Dear colleague,

Take a closed-shell molecule with fixed nuclei, described by a finite orthonormal set of real canonical Hartree–Fock orbitals $\phi_p$, and correlate all its electrons. I label occupied orbitals $i,j,k,l$, virtual orbitals $a,b,c,d$ and arbitrary ones $p,q,r,s$, and I assume that each virtual energy $\varepsilon_a$ lies above each occupied energy $\varepsilon_i$. Energies are in hartree, sums are unrestricted unless marked, and $(pq|rs)$ is the Coulomb integral between the distributions $\phi_p\phi_q$ and $\phi_r\phi_s$.

You will need the spin-summed excitation operators and their commutator,

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad [E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}.$$

I use the Møller–Plesset partition $\hat H(\lambda)=\hat F+\lambda\hat V$, where $\hat F$ is the Fock operator summed over electrons and $\lambda=1$ gives the molecular Hamiltonian. The state that grows out of the Hartree–Fock determinant $\Phi_0$ is $\Psi=\Phi_0+\lambda\Psi_1+\lambda^2\Psi_2+\dots$, with each correction orthogonal to $\Phi_0$. I abbreviate $\hat G=\hat F-2\sum_i\varepsilon_i$.

### Problem 1. The overlap of pair functions

For real amplitudes with the pair symmetry $X^{ij}_{ab}=X^{ji}_{ba}$, define

$$|X\rangle=\tfrac12\sum_{ijab}X^{ij}_{ab}\,E_{ai}E_{bj}|\Phi_0\rangle .$$

Find the overlap of two such functions.

**Solution.** Expand in orthonormal determinants. The one with an $\alpha$ electron moved from $i$ to $a$ and a $\beta$ electron from $j$ to $b$ occurs twice, so its coefficient is $X^{ij}_{ab}$. For either spin, the same-spin determinant with $i<j$ and $a<b$ has the coefficient $X^{ij}_{ab}-X^{ij}_{ba}$. Lifting these two restrictions brings a factor $1/4$ and the two spins a factor 2, so

$$\langle X|Y\rangle=\sum_{ijab}\Big[X^{ij}_{ab}Y^{ij}_{ab}+\tfrac12\big(X^{ij}_{ab}-X^{ij}_{ba}\big)\big(Y^{ij}_{ab}-Y^{ij}_{ba}\big)\Big].$$

Exchange $a$ and $b$ in the terms containing $Y^{ij}_{ba}$, and you have

$$\langle X|Y\rangle=\sum_{ijab}\tilde X^{ij}_{ab}Y^{ij}_{ab},\qquad \tilde X^{ij}_{ab}=2X^{ij}_{ab}-X^{ij}_{ba}.\tag{1}$$

### Problem 2. The first-order function

Find $\Psi_1$, its squared norm $N$ and the second-order (MP2) energy $E_2$.

**Solution.** The first-order equation is $\hat G\Psi_1=-(\hat V-\langle\Phi_0|\hat V|\Phi_0\rangle)\Phi_0$. Brillouin's theorem removes the single excitations from the right side, which leaves $-|K\rangle$ with $K^{ij}_{ab}=(ai|bj)$. Each double excitation is an eigenfunction of $\hat G$ with the positive eigenvalue $\Delta^{ij}_{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$. Hence $\Psi_1=|T\rangle$, and (1) gives $N=\langle T|T\rangle$ and $E_2=\langle T|K\rangle$:

$$T^{ij}_{ab}=-\frac{K^{ij}_{ab}}{\Delta^{ij}_{ab}},\qquad N=\sum_{ijab}\tilde T^{ij}_{ab}T^{ij}_{ab},\qquad E_2=\sum_{ijab}\tilde T^{ij}_{ab}K^{ij}_{ab}.\tag{2}$$

### Problem 3. The virtual density

I define the one-particle density as the expectation value $\gamma_{pq}=\langle\Psi|E_{pq}|\Psi\rangle/\langle\Psi|\Psi\rangle$ in the fixed Hartree–Fock orbitals. Find its virtual block through second order.

**Solution.** The operator $E_{ab}$ annihilates $\Phi_0$ both as a ket and as a bra. Every term containing $\Phi_0$ therefore vanishes, including those that pair it with $\Psi_2$. Since $\langle\Psi|\Psi\rangle=1+O(\lambda^2)$,

$$\gamma_{ab}=\lambda^2D_{ab}+O(\lambda^3),\qquad D_{ab}=\langle T|E_{ab}|T\rangle .$$

Commute $E_{ab}$ to the right with $[E_{ab},E_{ci}]=\delta_{bc}E_{ai}$. You obtain $E_{ab}|T\rangle=|Y\rangle$ with $Y^{ij}_{cd}=\delta_{ca}T^{ij}_{bd}+\delta_{da}T^{ij}_{cb}$, and (1) gives

$$D_{ab}=\sum_{ijd}\tilde T^{ij}_{ad}T^{ij}_{bd}+\sum_{ijc}\tilde T^{ij}_{ca}T^{ij}_{cb}.$$

Exchanging $i$ and $j$ and using the pair symmetry turns the second sum into the first, so

$$\boxed{D_{ab}=2\sum_{ijc}\big(2T^{ij}_{ac}-T^{ij}_{ca}\big)T^{ij}_{bc}}\tag{3}$$

### Problem 4. The sign of the eigenvalues

Show that $D$ is symmetric and positive semidefinite.

**Solution.** Read $T^{ij}$ as a matrix in the virtual indices and split it into its symmetric and antisymmetric parts, $T^{ij}=S^{ij}+Q^{ij}$. Then $\tilde T^{ij}=S^{ij}+3Q^{ij}$, and (3) becomes

$$D=2\sum_{ij}\big(S^{ij}+3Q^{ij}\big)\big(S^{ij}+Q^{ij}\big)^{\mathsf T}.$$

The pair symmetry says $S^{ji}=S^{ij}$ and $Q^{ji}=-Q^{ij}$, so the mixed products cancel in the sum. What remains is symmetric:

$$D=2\sum_{ij}\Big[S^{ij}(S^{ij})^{\mathsf T}+3Q^{ij}(Q^{ij})^{\mathsf T}\Big].$$

For any real vector $x$,

$$x^{\mathsf T}Dx=2\sum_{ij}\Big(\big|S^{ij}x\big|^2+3\big|Q^{ij}x\big|^2\Big)\ge0 .$$

Thus $D$ has orthonormal eigenvectors with eigenvalues $n_1\ge n_2\ge\dots\ge0$. The virtual orbitals defined by these eigenvectors are the *frozen natural orbitals*, and the $n_\mu$ are their second-order occupations.

### Problem 5. The trace

Find the second-order correction $D^{\mathrm{occ}}$ to the occupied block, and relate both traces to $N$.

**Solution.** The operator $E_{ij}-2\delta_{ij}$ annihilates $\Phi_0$ on either side, so the argument used for the virtual block gives

$$\gamma_{ij}=2\delta_{ij}+\lambda^2D^{\mathrm{occ}}_{ij}+O(\lambda^3),\qquad D^{\mathrm{occ}}_{ij}=\langle T|E_{ij}-2\delta_{ij}|T\rangle .$$

With $[E_{ij},E_{ak}]=-\delta_{ik}E_{aj}$, this operator turns $|T\rangle$ into the pair function with amplitudes $Z^{kl}_{ab}=-\delta_{kj}T^{il}_{ab}-\delta_{lj}T^{ki}_{ab}$. The two terms contribute equally to (1):

$$D^{\mathrm{occ}}_{ij}=-2\sum_{kab}\tilde T^{jk}_{ab}T^{ik}_{ab}.$$

Sum the diagonal elements here and in (3), and compare with (2):

$$\boxed{\operatorname{tr}D=-\operatorname{tr}D^{\mathrm{occ}}=2\langle\Psi_1|\Psi_1\rangle=2N}\tag{4}$$

The virtual orbitals gain the electrons that the occupied ones lose, and the total is twice the squared norm of the first-order function.

### Problem 6. Truncating and recanonicalising

Keep the $m$ frozen natural orbitals whose occupations exceed a threshold $\tau$. Make the Fock matrix diagonal among them, and show that the Hartree–Fock reference is unchanged.

**Solution.** Collect the kept eigenvectors as the columns of $U$, so that $U^{\mathsf T}U=1$. If $\varepsilon$ is the diagonal matrix of virtual energies, the Fock matrix in the kept space is $U^{\mathsf T}\varepsilon U$. Diagonalise it with an orthogonal $m\times m$ matrix $W$:

$$C=UW,\qquad C^{\mathsf T}\varepsilon\,C=\operatorname{diag}(\varepsilon'_1,\dots,\varepsilon'_m),\qquad \phi'_\mu=\sum_a\phi_aC_{a\mu}.$$

The new orbitals are orthonormal and, being combinations of virtual orbitals, orthogonal to the occupied ones. No occupied orbital has been altered. The determinant $\Phi_0$, its energy and the Fock operator are built from the occupied orbitals, so all three are unchanged. The Fock elements between occupied and kept orbitals are

$$f_{i\mu}=\sum_a f_{ia}C_{a\mu}=0,$$

so $\Phi_0$ also solves the Hartree–Fock equations in the reduced basis.

Each $\varepsilon'_\mu=\sum_aC_{a\mu}^2\varepsilon_a$ is a weighted mean of the old virtual energies, which keeps every denominator positive. You can therefore apply (2) with the new orbitals and energies, and I call the resulting energy $E_2'$.

### Problem 7. The energy you give up

Bound $E_2'-E_2$ by the discarded occupation $\eta=\sum_{\mu>m}n_\mu$.

**Solution.** Because $\hat G|T\rangle=-|K\rangle$, the Hylleraas functional can be written as a completed square:

$$J[X]=\langle X|\hat G|X\rangle+2\langle K|X\rangle=E_2+\langle X-T|\hat G|X-T\rangle .$$

On double excitations the eigenvalues of $\hat G$ are positive and at most $\Delta_{\max}=2(\max_a\varepsilon_a-\min_i\varepsilon_i)$. If you restrict $X$ to the recanonicalised orbitals, the stationarity conditions of $J$ give the amplitudes (2) in those orbitals. The restricted minimum is thus $E_2'$, and $E_2'\ge E_2$.

For the upper bound, expand $\Psi_1$ in determinants of the frozen natural orbitals. Let $w_1$ and $w_2$ be the summed squared coefficients of those with one and with two electrons in discarded orbitals. Counting these electrons gives $\eta=w_1+2w_2$. As a trial function $X$, take $\Psi_1$ with these determinants deleted, so that $\langle X-T|X-T\rangle=w_1+w_2$. Since $E_2'\le J[X]$,

$$0\le E_2'-E_2\le\Delta_{\max}(w_1+w_2)\le\Delta_{\max}\,\eta .\tag{5}$$

Of all ways to discard a given number of frozen natural orbitals, dropping those of lowest occupation makes the last bound smallest.

### Problem 8. H₂ in a minimal basis

Let H₂ have an occupied orbital 1, even under inversion, and a virtual orbital 2, odd under inversion. You are given $K_{12}=(21|21)=$ 0.181 hartree. For the gap $g=\varepsilon_2-\varepsilon_1$ I assume the model value 1.25 hartree, so the numbers below are the model's. Find the density and the energy, apply the thresholds 0.001 and 0.02, and check the density by diagonalising $\hat H(\lambda)$.

**Solution.** There is a single amplitude, $t=T^{11}_{22}=\tilde T^{11}_{22}$. The function $\Phi_2=\tfrac12E_{21}^2\Phi_0$ is the normalised determinant with both electrons in orbital 2, and $\Psi_1=t\,\Phi_2$. Equations (2) to (4) give, at $\lambda=1$:

| Quantity | Formula | Value |
|---|---|---|
| Amplitude $t$ | $-K_{12}/(2g)$ | −0.0724 |
| Squared norm $N$ | $t^2$ | 0.00524 |
| Virtual occupation $D_{22}$ | $2t^2=K_{12}^2/(2g^2)$ | 0.0105 |
| Occupation of orbital 1 through second order | $2+D^{\mathrm{occ}}_{11}=2-2t^2$ | 1.9895 |
| Energy $E_2$ in hartree | $-K_{12}^2/(2g)$ | −0.0131 |

As $D$ is a $1\times1$ matrix, orbital 2 is itself the frozen natural orbital. The threshold 0.001 keeps it, with $U=W=1$ and $E_2'=E_2$.

The threshold 0.02 discards it and leaves $\Phi_0$ with its Hartree–Fock energy, so $E_2'=0$. You then lose 0.0131 hartree, or 0.357 eV. Here $w_1=0$, $w_2=t^2$ and $\Delta_{\max}=2g$, so the loss equals the first upper bound in (5). It is half of the second, $\Delta_{\max}\eta=$ 0.0262 hartree.

For the check, parity keeps the singly excited determinants from mixing with $\Phi_0$ and $\Phi_2$. In the basis of these two, with energies measured from the diagonal element of $\Phi_0$,

$$H(\lambda)=\begin{pmatrix}0&\lambda K_{12}\\ \lambda K_{12}&\omega\end{pmatrix},\qquad \omega=2g+\lambda u,$$

where $u=\langle\Phi_2|\hat V|\Phi_2\rangle-\langle\Phi_0|\hat V|\Phi_0\rangle$. For $\omega>0$ the lower eigenvector is $(\cos\theta,-\sin\theta)$ with $\tan2\theta=2\lambda K_{12}/\omega$ and $|\theta|<\pi/4$. Orbital 2 then holds

$$2\sin^2\theta=1-\frac{\omega}{\sqrt{\omega^2+4\lambda^2K_{12}^2}}=\lambda^2\,\frac{K_{12}^2}{2g^2}+O(\lambda^3)$$

electrons. The second-order coefficient is independent of $u$, and it is the occupation $D_{22}=$ 0.0105 that you found from (3).

Compare the second-order occupation $\lambda^2D_{22}$ with the exact $2\sin^2\theta$, plotted against $\lambda$ for $K_{12}=$ 0.181 hartree, $g=$ 1.25 hartree and the illustrative values $u=0$ and $u=\pm g/2$. All four curves merge at small $\lambda$, and for $u=0$ the exact one stays close to second order up to $\lambda=1$. There the higher orders raise the occupation to 0.0181 for $u=-g/2$ and lower it to 0.00664 for $u=+g/2$.

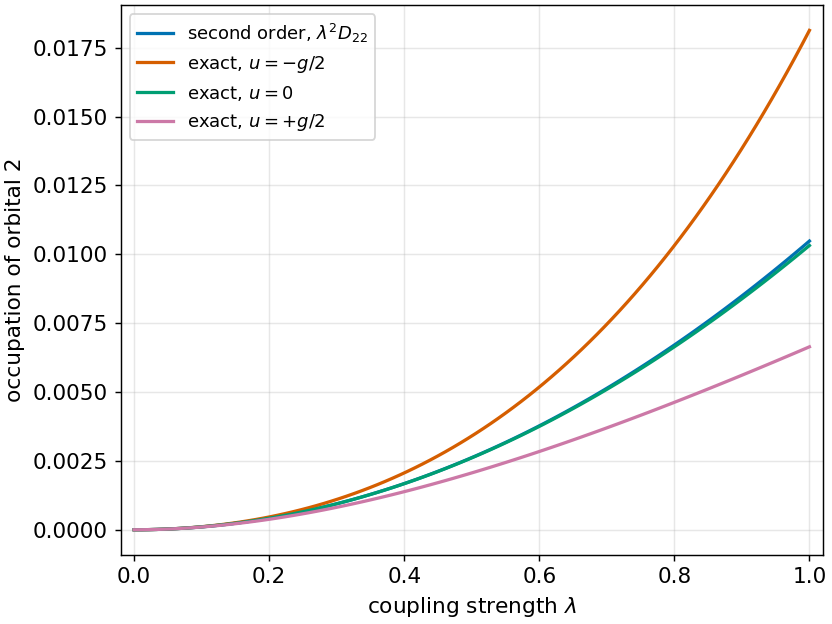

With best regards